# Splitting a fixed number of sheets between the n and p tiers

**Conventions.** An inverter has $N_n$ parallel n-type sheets in one tier and $N_p$ parallel p-type sheets in the other, all of equal width, with $N=N_n+N_p$. The drive $k_n$ or $k_p$ is the magnitude of the saturation current of one sheet when its gate is fully on, at supply voltage $V_{DD}$. Further,

$$r=\frac{k_n}{k_p},\qquad \rho=\frac{N_p}{N_n}.$$

The fall delay $t_f$ is the time the output takes from $V_{DD}$ to $V_{DD}/2$, and the rise delay $t_r$ is the time from $0$ to $V_{DD}/2$. The input is an ideal step, the tier that is switched off carries no current, and the load is a constant capacitance $C$. Series resistance shared by the sheets of a tier is set to zero.

## Comment 1. On "delay is load times voltage over current"

The current changes while the output moves, so the phrase needs a factor, and that factor must be the same for both edges if it is to drop out later.

**Problem 1.** Let one sheet carry the current $k\,f(u)$, where $u$ is the magnitude of its drain-source voltage divided by $V_{DD}$ and $f$ is the same function for both polarities. Find $t_f$ and $t_r$. Evaluate the factor for a square-law sheet with threshold magnitude $V_T\le V_{DD}/2$.

**Solution.** During the fall, $u=V_{out}/V_{DD}$ and the $N_n$ sheets discharge the load:

$$C V_{DD}\frac{du}{dt}=-N_n k_n f(u).$$

Separating the variables and integrating from $u=1$ to $u=1/2$ gives

$$t_f=\frac{A\,C V_{DD}}{N_n k_n},\qquad A=\int_{1/2}^{1}\frac{du}{f(u)}.$$

During the rise, the p sheets see $u=(V_{DD}-V_{out})/V_{DD}$, which also runs from $1$ to $1/2$. Hence

$$t_r=\frac{A\,C V_{DD}}{N_p k_p}.$$

For the square law put $b=1-V_T/V_{DD}$, so that $b\ge 1/2$. Then $f=1$ for $u\ge b$, and $f=2u/b-(u/b)^2$ for $u<b$. With $s=u/b$ the second part of the integral is

$$b\int_{1/(2b)}^{1}\frac{ds}{s(2-s)}=\frac b2\left[\ln\frac{s}{2-s}\right]_{1/(2b)}^{1}=\frac b2\ln(4b-1),$$

and the first part is $1-b$. Therefore

$$A=1-b+\frac b2\ln(4b-1).$$

For an assumed supply of 0.7 V and an assumed threshold magnitude of 0.2 V, $A$ is 0.507. The factor contains neither $N_n$ nor $N_p$, so it cannot influence the best split.

## Comment 2. On "setting the derivative to zero gives the square root"

A vanishing derivative marks a stationary point. Completing a square shows in one step that the point is the global minimum, and also gives the cost of missing it.

**Problem 2.** For fixed $C$ and fixed $N$, treat $\rho$ as a continuous positive variable and find the least value of $S=t_f+t_r$. What is the ratio of the two delays there?

**Solution.** Put $T_0=A\,CV_{DD}/k_n$, the fall delay of a single n sheet. Problem 1 gives

$$S=T_0\left(\frac1{N_n}+\frac r{N_p}\right).$$

The constraint gives $N_n=N/(1+\rho)$ and $N_p=N\rho/(1+\rho)$, so

$$S=\frac{T_0}{N}(1+\rho)\left(1+\frac r\rho\right)
=\frac{T_0}{N}\left[(1+\sqrt r)^2+\left(\sqrt\rho-\sqrt{\frac r\rho}\right)^2\right].$$

The last square is zero at $\rho=\sqrt r$ and positive at every other $\rho>0$. Thus

$$\boxed{\frac{N_p}{N_n}=\sqrt{\frac{k_n}{k_p}}},\qquad S_{\min}=\frac{T_0}{N}(1+\sqrt r)^2.$$

In general $t_r/t_f=r/\rho$, which becomes $\sqrt r$ at the minimum. For $r>1$ the rise therefore remains the slower edge: the best split removes a factor $\sqrt r$ of the imbalance and leaves the other factor $\sqrt r$ in place.

If the two polarities have different current shapes, with factors $A_n$ and $A_p$, the same steps hold with $r$ replaced by $k_nA_p/(k_pA_n)$.

## Comment 3. On "balance the edges for the best speed"

"Best speed" can mean the least sum of delays or the least value of the slower delay. These are two different minimisations.

**Problem 3.** Show that $\rho=r$ equalises the delays and minimises the larger of them. Compare its sum of delays with $S_{\min}$ and with the sum for equal sheet numbers.

**Solution.** From $t_r/t_f=r/\rho$, the delays are equal at $\rho=r$. At fixed $N$,

$$t_f=\frac{T_0}{N}(1+\rho),\qquad t_r=\frac{T_0}{N}\,r\left(1+\frac1\rho\right).$$

The first rises with $\rho$ and the second falls. A step to either side of the crossing makes one of them larger than the common value, so the crossing minimises the larger delay.

For the sum, $(1+\rho)(1+r/\rho)=1+r+\rho+r/\rho$ is unchanged when $\rho$ is replaced by $r/\rho$. This replacement turns $\rho=r$ into $\rho=1$. The balanced split and the split into equal numbers therefore have the same sum,

$$S(\rho=r)=S(\rho=1)=\frac{2(1+r)T_0}{N},$$

and both exceed the minimum by the same factor:

$$\frac{S(\rho=r)}{S_{\min}}=\frac{2(1+r)}{(1+\sqrt r)^2}=1+\left(\frac{\sqrt r-1}{\sqrt r+1}\right)^2.$$

For $r\ne1$, balancing the edges gains nothing in the sum over ignoring the drive ratio altogether. What it gains is a smaller worst edge.

## Comment 4. On "for a fixed load"

If the load is the gate of the next inverter, moving sheets between tiers might seem to change it. With equal gate capacitance per sheet it does not, whereas adding p sheets at fixed $N_n$ does.

**Problem 4.** The load is an identical inverter plus a wire, $C=C_w+c(N_n+N_p)$, with the same gate capacitance $c$ for each sheet of either polarity. Find the best $\rho$ (a) at fixed $N$, (b) at fixed $N_n$ with $N_p$ free.

**Solution.** (a) Here $C=C_w+cN$ does not depend on the split. The load is fixed in the sense of Problem 2, and $\rho=\sqrt r$ for every $C_w$.

(b) Put $w=C_w/(cN_n)$. Then $C=cN_n(1+w+\rho)$, and

$$S=\frac{A\,cV_{DD}}{k_n}(1+w+\rho)\left(1+\frac r\rho\right).$$

The terms that depend on $\rho$ are $\rho+r(1+w)/\rho$. They equal $2\sqrt{r(1+w)}$ plus the square of $\sqrt\rho-\sqrt{r(1+w)/\rho}$, so the minimum lies at

$$\rho=\sqrt{r(1+w)}.$$

Without a wire, (a) and (b) agree. With a wire they differ. At $w=r-1$, for $r>1$, the optimum of (b) reaches $\rho=r$, the balanced ratio. The square root for an arbitrary wire load thus rests on the fixed total $N$.

## Comment 5. On "round to whole sheets"

The continuous optimum need not be a whole number, and the nearest whole number need not be the best one.

**Problem 5.** Let $N_p=m$ be a whole number from $1$ to $N-1$. Find the condition under which one more p sheet, taken from the n tier, lowers $S$. Apply it to $N=6$ and test the rounding rule.

**Solution.** For $1\le m\le N-2$ the change is

$$\frac{S(m+1)-S(m)}{T_0}=\frac1{(N-m)(N-m-1)}-\frac r{m(m+1)}.$$

It is negative if and only if

$$r>r_m=\frac{m(m+1)}{(N-m)(N-m-1)}.$$

The threshold $r_m$ grows with $m$, since its numerator grows and its denominator shrinks. Once a transfer fails to help, no later one helps. So $m$ is the unique best number when $r_{m-1}<r<r_m$, for $2\le m\le N-2$.

For $N=6$ the thresholds are $r_3=12/6=2$ and $r_4=20/2=10$. Four p sheets and two n sheets are best for $2<r<10$.

Rounding the continuous value $N\sqrt r/(1+\sqrt r)$ switches from three to four p sheets at $7/2$, that is at $\sqrt r=7/5$ and $r=49/25$, which is below 2. Between $49/25$ and 2 rounding picks the wrong split. At $r$ = 1.98, for example, the continuous optimum is 3.507 p sheets, yet $S/T_0$ is 0.9933 for three p sheets and 0.9950 for four. The reliable test compares $S$ at the two whole numbers on either side of the continuous optimum.

## Comment 6. On "the ratio decides the stack"

**Problem 6.** Six unstrained silicon sheets with $k_n/k_p$ = 2.5 are to be divided between the tiers. Find the continuous and the whole-number optimum, and compare them with the balanced split. For absolute delays use the square-law model of Problem 1 with its assumed voltages, an assumed load of 1 fF and an assumed n drive of 25 µA per sheet.

**Solution.** The least sum requires $\rho=\sqrt r$, which is 1.58. This means 3.68 p sheets and 2.32 n sheets. Equal delays would require $\rho=r$, which means 4.29 p sheets and 1.71 n sheets. Neither division is a whole number.

The given drive ratio lies between the thresholds 2 and 10 of Problem 5, so the best stack has **four p sheets and two n sheets**. The model's unit of delay $T_0$ is 14.2 ps, and the five possible stacks give:

| $N_p$ | $N_n$ | $t_f$ (ps) | $t_r$ (ps) | $t_f+t_r$ (ps) |
|---|---|---|---|---|
| 1 | 5 | 2.84 | 35.5 | 38.3 |
| 2 | 4 | 3.55 | 17.7 | 21.3 |
| 3 | 3 | 4.73 | 11.8 | 16.6 |
| 4 | 2 | 7.10 | 8.87 | 16.0 |
| 5 | 1 | 14.2 | 7.10 | 21.3 |

The absolute delays belong to the model. Their ratios, and with them the choice of stack, depend on $r$ and $N$ alone under the stated premises.

The rows with two and with five p sheets have equal sums. Their ratios $\rho=1/2$ and $\rho=5$ multiply to $r$, so they are partners under the exchange $\rho\to r/\rho$ of Problem 3.

The sum for four p sheets lies 1.3 % above the continuous minimum. The sum for three lies 5.1 % above it, the same excess as for the balanced continuous split.

The stack of four and two also has the smallest larger delay in the table. For these six sheets the two aims, which differ in the continuous problem, select the same whole-number division.

The sum of the delays reaches its minimum at a smaller number of p sheets than the one at which the two edges cross. The curves give $t_f$, $t_r$ and their sum against $N_p$, treated as continuous, for $N=6$ and $r$ = 2.5, with the load held at 1 fF, the n drive at 25 µA per sheet, the supply at 0.7 V and the threshold magnitude at 0.2 V. The points mark the sums of the five possible stacks, the lowest of which, at four p sheets, lies between the two marked optima.

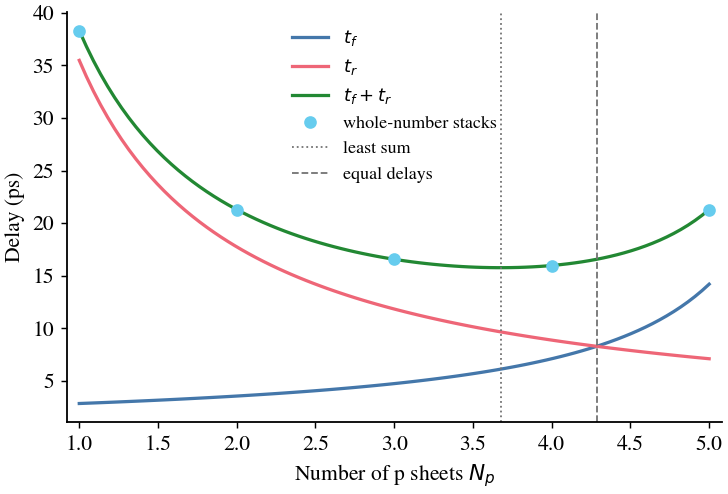

